# Where to stop the sum

An electron is held near a sphere of radius 0.5 nm by a stiff harmonic spring along the radius. This is a model shell, with light polarised along $z$. I add up oscillator strengths, each proportional to transition energy times squared matrix element of $z$, and count downward transitions as negative. The method has two settings: the energy where I stop adding, and the spring's quantum $\hbar\omega$.

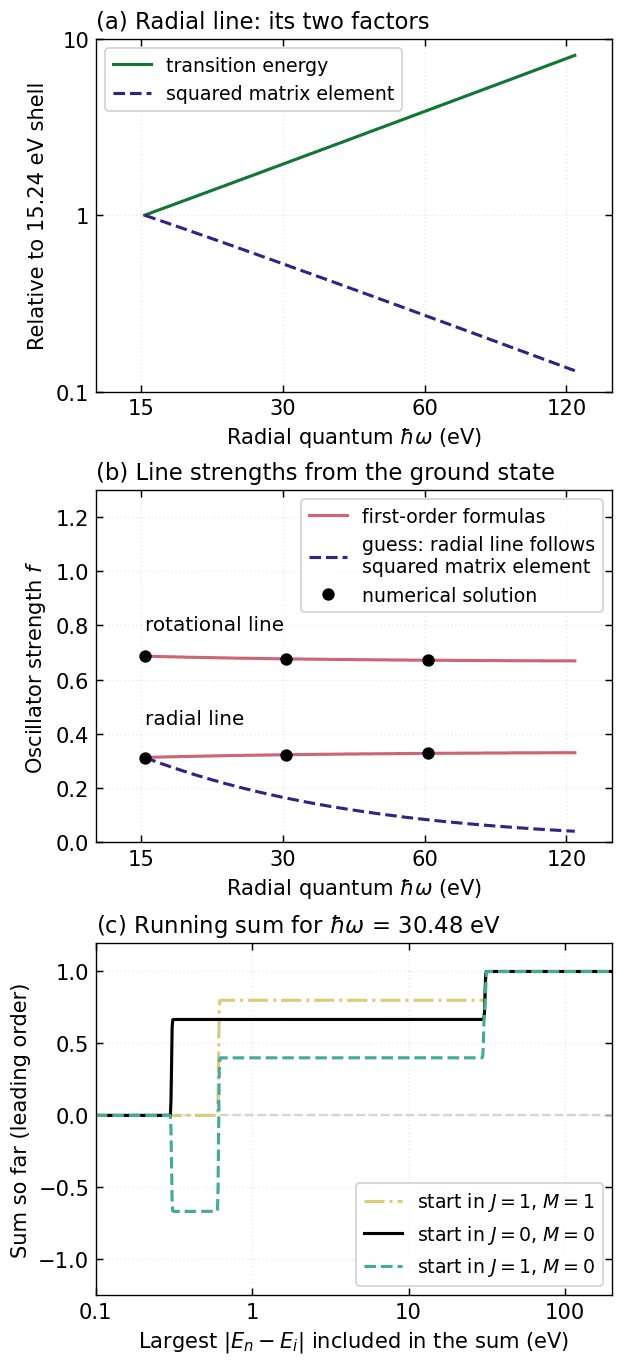

## First setting: the cutoff

In (c), all three starting states ($J$, $M$: angular momentum and its $z$ component) end at 1. With the cutoff at 10 eV, though, they sit on three different plateaus. The teal curve even goes negative on the way, because its first step is the drop from $J=1$ to $J=0$.

My explanation is that a 10 eV cutoff keeps the rotations but misses the radial motion. The missing share should then be the part of $z$ that points along the radius, $\langle\cos^2\theta\rangle$, with $\theta$ measured from the $z$ axis. For $J=1$, $M=0$ the probability goes as $\cos^2\theta$, so

$$\langle\cos^2\theta\rangle=\frac{\int_{-1}^{1}c^4\,dc}{\int_{-1}^{1}c^2\,dc}=\frac{2/5}{2/3}=\frac35 .$$

That is the height of the last teal step. For $M=1$ the weight is $1-c^2$, and the same sum gives $\frac15$. The yellow step agrees. The state that crowds the poles loses most when I stop early.

## Second setting: the stiffness

Could a stiffer spring make the last step fade? For the ground state, I read the right-hand ends of the curves in (a): energy up by about 8, squared matrix element down to about 0.13.

$$8\times0.13\approx1.04$$

So the step survives almost unchanged, and the radial line in (b) confirms it. Its slight rise is matched by the slight fall of the rotational line.

Stiffening therefore moves the last step in (c) to the right without removing it. If I double $\hbar\omega$, I must also roughly double the cutoff to reach 1.